Question: How can an AlScN/HfO₂/MoS₂ memory transistor lose its signal if the polarisation never changes?

My model stack is metal gate / AlScN ferroelectric (f) / HfO₂ dielectric (i) / MoS₂ channel. Both insulating layers leak ohmically. All layer parameters and charges below are assumed model values.

AlScN: thickness d_f = 20 nm, background relative permittivity ε_f = 16, conductivity σ_f = 10⁻¹⁴ S/m.

HfO₂: d_i = 5 nm, ε_i = 20, σ_i = 10⁻¹⁶ S/m.

The polarisation P = 1.00 C/m² points towards the channel and stays fixed. The write pulse leaves a free charge q₀ = −0.98 C/m² at the AlScN/HfO₂ interface. From t = 0 the gate is shorted to the grounded channel. The bit is readable while the threshold shift has a magnitude of at least V_min = 0.5 V.

What are the initial fields and threshold shift? How long is the bit readable? Would removing the leakage of one layer give 10 years of retention?

Answer

The channel responds to the sum of the polarisation charge and the free charge at the buried interface. Leakage drives that sum to zero, as the following calculation for your model shows.

1. Premises

Let z point from gate to channel, with fields and currents positive along z. The layers are laterally uniform and free of bulk space charge. Gate and channel are treated as ideal conductors with no work-function difference and no contact resistance. The capacitances and conductances per area are

C_f = ε₀ε_f/d_f = 0.00708 F/m²
C_i = ε₀ε_i/d_i = 0.0354 F/m²
G_f = σ_f/d_f = 5.00 × 10⁻⁷ S/m²
G_i = σ_i/d_i = 2.00 × 10⁻⁸ S/m²

2. Fields and threshold shift

The displacements are D_f = ε₀ε_f E_f + P and D_i = ε₀ε_i E_i. Gauss's law at the interface, which carries the free charge q, reads D_i − D_f = q. Define the net interface charge Q = P + q and the voltage drops U_f = E_f d_f and U_i = E_i d_i. At gate voltage V,

U_f + U_i = V,
C_i U_i − C_f U_f = Q.

Solving these gives

U_f = (C_i V − Q)/(C_f + C_i),
U_i = (C_f V + Q)/(C_f + C_i).   (1)

Initially Q₀ = P + q₀ = 0.0200 C/m². With V = 0 and C_f + C_i = 0.0425 F/m²,

E_f(0) = −Q₀/[(C_f + C_i)d_f] = −0.235 MV/cm,
E_i(0) = Q₀/[(C_f + C_i)d_i] = 0.941 MV/cm.

E_f opposes P and is the depolarisation field.

The channel charge per area is

Q_ch = −D_i = −C_i(C_f V + Q)/(C_f + C_i),

which at V = 0 initially amounts to 1.04 × 10¹³ electrons per cm². Define the threshold as the gate voltage at which Q_ch reaches a fixed value, and take the read to be instantaneous, so that q does not change during it. Since Q_ch depends on V and Q through C_f V + Q, the threshold shift relative to a stack with Q = 0 is

ΔV_T = −Q/C_f.   (2)

Its initial value is −(0.0200 C/m²)/(0.00708 F/m²) = −2.82 V.

3. Decay

The current density σ_f E_f enters the interface and σ_i E_i leaves it. Charge conservation gives

dq/dt = σ_f E_f − σ_i E_i = G_f U_f − G_i U_i.

Because P is fixed, dQ/dt = dq/dt. Inserting (1) with V = 0,

dQ/dt = −Q(G_f + G_i)/(C_f + C_i).

Hence Q(t) = Q₀ exp(−t/τ), with

τ = (C_f + C_i)/(G_f + G_i) = ε₀(ε_f d_i + ε_i d_f)/(σ_f d_i + σ_i d_f).   (3)

The short circuit joins the two electrodes, so the interface discharges through both layers in parallel. As one farad per siemens is one second,

τ = (0.0425 F/m²)/(5.20 × 10⁻⁷ S/m²) = 8.17 × 10⁴ s = 22.7 h.

The depolarisation field, the channel charge at V = 0 and the threshold shift are all proportional to Q, so they decay with this same τ. At long times q → −P. Both signs of P then give Q = 0 and the same read curve, although the polarisation is intact.

4. Retention time

Setting |ΔV_T(0)| exp(−t/τ) = V_min gives, for |ΔV_T(0)| > V_min,

t_ret = τ ln(|ΔV_T(0)|/V_min).   (4)

The logarithm is ln(2.82 V/0.5 V) = 1.73, so

t_ret = 1.41 × 10⁵ s = 39.3 h.

5. Removing one leakage path

The logarithm in (4) contains no conductivity, so changing the leakage acts through τ alone.

With σ_i = 0, τ = (C_f + C_i)/G_f and t_ret = 40.9 h.

With σ_f = 0, τ = (C_f + C_i)/G_i and t_ret = 42.6 days.

Neither reaches the target t_goal = 10 years = 3.16 × 10⁸ s. By (3) and (4), that target requires

G_f + G_i ≤ (C_f + C_i) ln(|ΔV_T(0)|/V_min)/t_goal = 2.33 × 10⁻¹⁰ S/m².

G_f and G_i each exceed this bound, so both layers must leak less. At unchanged capacitances and initial charge, their sum must fall by a factor of 2230.

The retention time (4) is plotted against σ_f at fixed capacitances and initial charge, for your σ_i = 10⁻¹⁶ S/m, for a tenth of that value and for σ_i = 0. Near your σ_f the curves almost coincide because the AlScN leakage dominates, but as σ_f falls the HfO₂ leakage takes over and t_ret levels off, at 3.68 × 10⁶ s for your σ_i. Even with σ_i = 0, reaching t_goal requires σ_f ≤ 4.66 × 10⁻¹⁸ S/m.

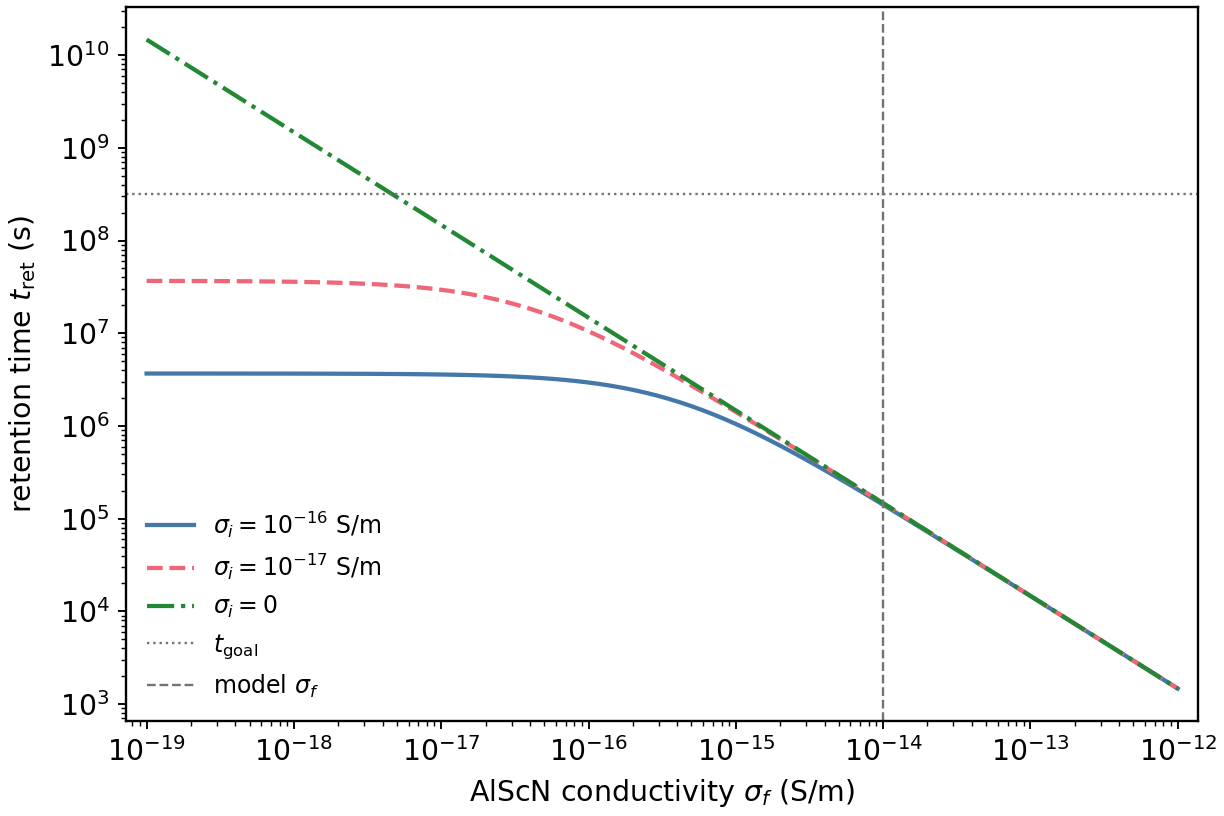

